# Feedback resistance of a hardened SRAM cell: response to changes in the cell and the strike

## The cell and the criterion

A static memory cell stores its bit in two cross-coupled inverters. Inverter 1 drives node A and inverter 2 drives node B. In a resistively hardened cell, A reaches the input of inverter 2 through a feedback resistor $R$, and B reaches the input of inverter 1 through an equal resistor. Voltages are measured from ground, and the supply is $V_{dd}$. In the stored state A is at $V_{dd}$ and B is at ground. The model has three premises.

- Each inverter is an ideal switch. Its output is at ground when its input lies above the threshold $V_m$, and at $V_{dd}$ when its input lies below it, with $0<V_m<V_{dd}$.
- Each inverter input is a constant gate capacitance $C_g$ to ground. The resistors are linear and have no capacitance of their own.
- A particle strike at $t=0$ pulls A to ground and holds it there for a recovery time $t_r$ that is independent of $R$. At $t_r$ the node returns at once to the level set by inverter 1.

Let $V(t)$ be the gate voltage of inverter 2 and $V_A(t)$ the voltage of node A. The current through the resistor charges the gate, so

$$\tau\frac{dV}{dt}=V_A-V,\qquad \tau=RC_g. \tag{1}$$

With $V(0)=V_{dd}$ the solution for any waveform of the node is

$$V(t)=V_{dd}\,e^{-t/\tau}+\frac1\tau\int_0^t e^{-(t-t')/\tau}\,V_A(t')\,dt'. \tag{2}$$

While A is at ground the integral vanishes and the gate decays as $V_{dd}e^{-t/\tau}$. It would reach the threshold at the crossing time

$$t_x=RC_gL,\qquad L=\ln\frac{V_{dd}}{V_m}. \tag{3}$$

If $t_x>t_r$, inverter 2 does not switch and B stays at ground. Inverter 1 then restores A, and the gate rises again from its lowest value $V_{dd}e^{-t_r/\tau}$. A sufficient condition for keeping the bit is therefore

$$R>R_c=\frac{t_r}{C_g\ln(V_{dd}/V_m)}. \tag{4}$$

Throughout this section the required resistance $R_c$ means the resistance above which the inverter opposite the struck node does not switch.

The reference cell has $V_{dd}=$ 5 V, $C_g=$ 20 fF and $t_r=$ 1 ns, with an assumed threshold $V_m=$ 2.5 V at half the supply. Then $L=\ln 2=$ 0.693, and the required resistance, written $R_0$ for this cell, is 72.1 kΩ. This value and all those below belong to the model cell.

## The question

For each change below, decide by reasoning whether the required resistance rises or falls, and estimate by how much. Then calculate it. Each change is made to the reference cell unless stated otherwise, and all the new values are assumed.

1. The recovery time grows to 1.5 ns.
2. The gate capacitance grows to 30 fF.
3. The threshold is lowered to 2 V.
4. The supply falls to 4.5 V, (a) with the threshold fixed, (b) with the threshold remaining at half the supply.
5. In the cell of change 3, the strike hits the low node instead and holds it at $V_{dd}$ for the same time $t_r$.
6. The struck high node is held below ground, at $-V_u$ with $V_u=$ 0.7 V.
7. After its time $t_r$ at ground, the node returns to $V_{dd}$ along a linear ramp of duration $t_s=$ 1 ns.

Finally, suppose that the cell is built with an assumed resistance $R=$ 80 kΩ. Under which of the changes does the opposite inverter still not switch?

## Prediction by reasoning

The criterion compares two times: the strike lasts $t_r$, and the gate needs $t_x$ to reach the threshold. Since $t_x$ is proportional to $R$, a change that lengthens $t_x$ by a small fraction lowers the required resistance by the same fraction.

**Recovery time and capacitance (1 and 2).** At fixed voltages the criterion fixes the ratio $RC_g/t_r$. A longer strike needs a proportionally slower gate, so change 1 raises $R_c$ by 50.0 %. A larger capacitance supplies the same time constant with less resistance, so change 2 lowers $R_c$ by 33.3 %.

**Threshold (3).** A lower threshold lies farther from the starting voltage, so the gate takes longer to reach it and $R_c$ falls. At the crossing the gate is falling at the rate $V_m/\tau$. A small shift $\delta V_m$ therefore changes the crossing time by $-\tau\,\delta V_m/V_m$.

**Supply (4).** A lower supply starts the gate closer to a fixed threshold, so $R_c$ rises. At the start the gate falls at the rate $V_{dd}/\tau$, and a shift $\delta V_{dd}$ changes the crossing time by $\tau\,\delta V_{dd}/V_{dd}$. Dividing both shifts of the crossing time by $t_x=\tau L$ and adding the effects of $t_r$ and $C_g$ gives, to first order,

$$\frac{\delta R_c}{R_c}=\frac{\delta t_r}{t_r}-\frac{\delta C_g}{C_g}+\frac1L\left(\frac{\delta V_m}{V_m}-\frac{\delta V_{dd}}{V_{dd}}\right). \tag{5}$$

In the reference cell $1/L=$ 1.44. A small fractional change of either voltage thus has a larger effect than the same fractional change of $t_r$ or $C_g$, although the voltages stand inside a logarithm. Equation (5) predicts a fall of 28.9 % for change 3 and a rise of 14.4 % for change 4(a). In change 4(b) the two voltage terms cancel: the gate has less far to fall, but the current that discharges it is smaller in the same proportion.

**Opposite polarity (5).** A strike on the low node drives the opposite gate upward from ground. The lowered threshold, which lay farther from a high gate, lies closer to a low one. The reflection $V\to V_{dd}-V$ turns this strike into a downward one with threshold $V_{dd}-V_m$. The cell therefore responds as if its threshold had been raised to 3.0 V, and Eq. (5) predicts a rise of 28.9 % above $R_0$.

**Undershoot (6).** The weight of $V_A$ in Eq. (2) is positive. Lowering the node voltage during any interval thus lowers the gate voltage at all later times, and $R_c$ rises. Measured from the level $-V_u$ toward which the gate now decays, both the starting voltage and the threshold are larger by $V_u$. Equation (5) then gives

$$\frac{\delta R_c}{R_c}\approx\frac{V_u}{L}\left(\frac1{V_m}-\frac1{V_{dd}}\right),$$

a rise of 20.2 %.

**Gradual return (7).** The ramped waveform lies between two rectangular ones, of durations $t_r$ and $t_r+t_s$. By the same positivity, $R_c$ lies between $R_0$ and $R_0(1+t_s/t_r)$.

For a closer estimate, write $m=V_m/V_{dd}$ and consider a gate that just touches the threshold. It stops falling when the rising node passes $V_m$, a time $mt_s$ after the ramp begins. For a short ramp the voltage across the resistor drops linearly from about $V_m$ to zero during this interval. The charge removed equals that of an extra time $mt_s/2$ spent at ground, so

$$\frac{\delta R_c}{R_c}\approx\frac{m\,t_s}{2t_r}, \tag{6}$$

a rise of 25.0 %.

## Calculation

### Changes within the original formula

Changes 1 to 4 leave the premises intact, and Eq. (4) applies with the new values. The longer recovery requires 108 kΩ and the larger capacitance 48.1 kΩ. The lowered threshold gives $L=$ 0.916 and $R_c=$ 54.6 kΩ. The lowered supply with fixed threshold gives $L=$ 0.588 and $R_c=$ 85.1 kΩ. With the threshold at half the supply, $L$ remains $\ln 2$ and $R_c=R_0$.

The voltages enter through their ratio, with $L=-\ln m$. Two differentiations of Eq. (4) give

$$\frac{dR_c}{dm}=\frac{R_c}{mL},\qquad \frac{d^2R_c}{dm^2}=\frac{(2-L)\,R_c}{m^2L^2}.$$

For $L<2$, which covers all the cases here, $R_c$ is convex in $m$ and lies above its tangent. The first-order estimate therefore overstates the saving from a lower threshold and understates the cost of a higher one. As the supply approaches a fixed threshold, $L$ tends to zero and $R_c$ grows without bound.

### A strike of the opposite polarity

When B is held at $V_{dd}$, the gate of inverter 1 starts from ground and rises as $V_{dd}(1-e^{-t/\tau})$. It stays below $V_m$ up to the time $t_r$ if

$$R>R_c^{\uparrow}=\frac{t_r}{C_g\ln[V_{dd}/(V_{dd}-V_m)]}. \tag{7}$$

For the threshold of 2 V this is 97.9 kΩ.

A cell exposed to both polarities meets both criteria when $R$ exceeds the larger of the bounds (4) and (7). The first bound increases with $V_m$ and the second decreases, so the larger of the two is least where they are equal. For equal recovery times this happens at $V_m=V_{dd}/2$. The saving found in change 3 is then lost: moving the threshold in either direction from half the supply raises the resistance that the cell needs.

If the upward strike has its own recovery time $t_r'$, equality of the bounds requires

$$1-m=m^{\,t_r'/t_r}.$$

For an assumed $t_r'=t_r/2$ this becomes $1-m=\sqrt m$, whose solution is $m=(3-\sqrt5)/2$. The best threshold is then 1.91 V, and both polarities require 52.0 kΩ.

The point where the rising bound (4) crosses a falling bound (7) marks the least resistance that protects against both polarities. The figure plots the bounds against $V_m$ for $V_{dd}=$ 5 V, $C_g=$ 20 fF and $t_r=$ 1 ns, with the upward strike lasting either $t_r$ or $t_r/2$. Halving the upward strike moves the crossing down along the rising curve, from 72.1 kΩ at 2.5 V to 52.0 kΩ at 1.91 V.

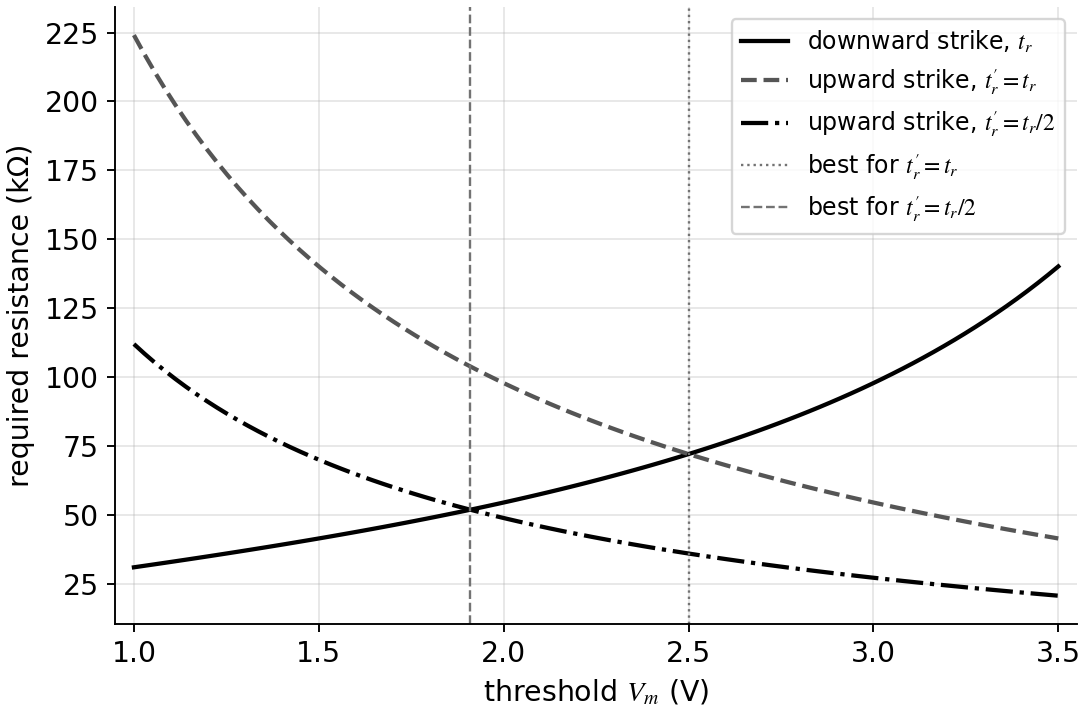

### A node held below ground

With $V_A=-V_u$, Eq. (2) gives $V(t)=-V_u+(V_{dd}+V_u)e^{-t/\tau}$. The condition $V(t_r)>V_m$ becomes

$$R>\frac{t_r}{C_g\ln[(V_{dd}+V_u)/(V_m+V_u)]}. \tag{8}$$

The logarithm falls to 0.577, and the required resistance is 86.6 kΩ.

### A ramped return

Let $u=t-t_r$ be the time since the ramp began, so that $V_A=V_{dd}\,u/t_s$ for $0\le u\le t_s$. Define $x=t_r/\tau$ and $y=t_s/\tau$. The gate enters the ramp at $V_{dd}e^{-x}$, and Eq. (2) gives

$$\frac{V}{V_{dd}}=\frac{u-\tau}{t_s}+\left(e^{-x}+\frac1y\right)e^{-u/\tau}.$$

Its slope is

$$\frac{dV}{du}=\frac{V_{dd}}{t_s}\left[1-\left(1+ye^{-x}\right)e^{-u/\tau}\right].$$

The slope starts negative and increases through zero at $u_*=\tau\ln(1+ye^{-x})$. Since $\ln(1+ye^{-x})<y$, this minimum falls within the ramp. By Eq. (1) the gate and node voltages are equal there, so

$$\frac{V_{\min}}{V_{dd}}=\frac{\ln(1+ye^{-x})}{y}=\int_0^{e^{-x}}\frac{dz}{1+yz}. \tag{9}$$

The integral decreases as either $x$ or $y$ grows. Hence $V_{\min}$ increases with $\tau$, from zero toward $V_{dd}$, and the equation $V_{\min}=V_m$ has a single root. Solving it numerically gives $\tau=$ 1.81 ns and $R_c=$ 90.6 kΩ.

For small $y$, the right side of Eq. (9) is $e^{-x}(1-\tfrac12ye^{-x})$ to first order. Setting this equal to $m$ and taking logarithms gives $L=x+my/2$ to the same order. Thus $R_c\approx(t_r+mt_s/2)/(C_gL)$, which is the estimate (6) obtained from the charge argument.

## Comparison and answer

The table gives the changes of the required resistance relative to $R_0$. Its last column is the voltage margin of the cell built with 80 kΩ. For a downward strike the margin is the lowest gate voltage minus $V_m$. For the upward strike it is $V_m$ minus the highest gate voltage. Both are evaluated with the node returning to its stored level, and a negative margin means that the gate crosses the threshold.

| Change | Predicted (%) | Calculated (%) | $R_c$ (kΩ) | Margin (V) |
|---|---|---|---|---|
| Reference cell | 0 | 0 | 72.1 | +0.18 |
| 1. Longer recovery | +50.0 | +50.0 | 108 | -0.54 |
| 2. Larger capacitance | -33.3 | -33.3 | 48.1 | +0.80 |
| 3. Lower threshold | -28.9 | -24.4 | 54.6 | +0.68 |
| 4(a). Lower supply, fixed threshold | +14.4 | +17.9 | 85.1 | -0.09 |
| 4(b). Lower supply, fixed ratio | 0 | 0 | 72.1 | +0.16 |
| 5. Lower threshold, upward strike | +28.9 | +35.7 | 97.9 | -0.32 |
| 6. Undershoot | +20.2 | +20.1 | 86.6 | -0.15 |
| 7. Ramped return | +25.0 | +25.6 | 90.6 | -0.19 |

Each predicted sign agrees with the calculation. The largest difference in size, 6.8 percentage points, occurs for change 5.

The installed resistor exceeds $R_0$ by 10.9 %. It keeps the opposite inverter from switching in the reference cell and under changes 2, 3 and 4(b). Under changes 1, 4(a), 5, 6 and 7 the gate crosses the threshold, and the criterion no longer guarantees the bit. In change 4(b) the required resistance is unchanged, but the margin $V_{dd}(e^{-t_r/\tau}-m)$ shrinks in proportion to the supply.

The same result fixes a delay in writing. A write operation that forces A to ground and holds it there discharges the gate just as the strike does, so inverter 2 switches after the time $t_x$. Combining Eqs. (3) and (4) gives

$$t_x=t_r\,\frac{R}{R_c},$$

which is 1.11 ns for the reference cell with the installed resistor. Every resistance that satisfies Eq. (4) makes this delay longer than $t_r$. A larger capacitance or a lower threshold reduces the resistance needed against a downward strike, but at a fixed ratio $R/R_c$ it leaves the delay unchanged.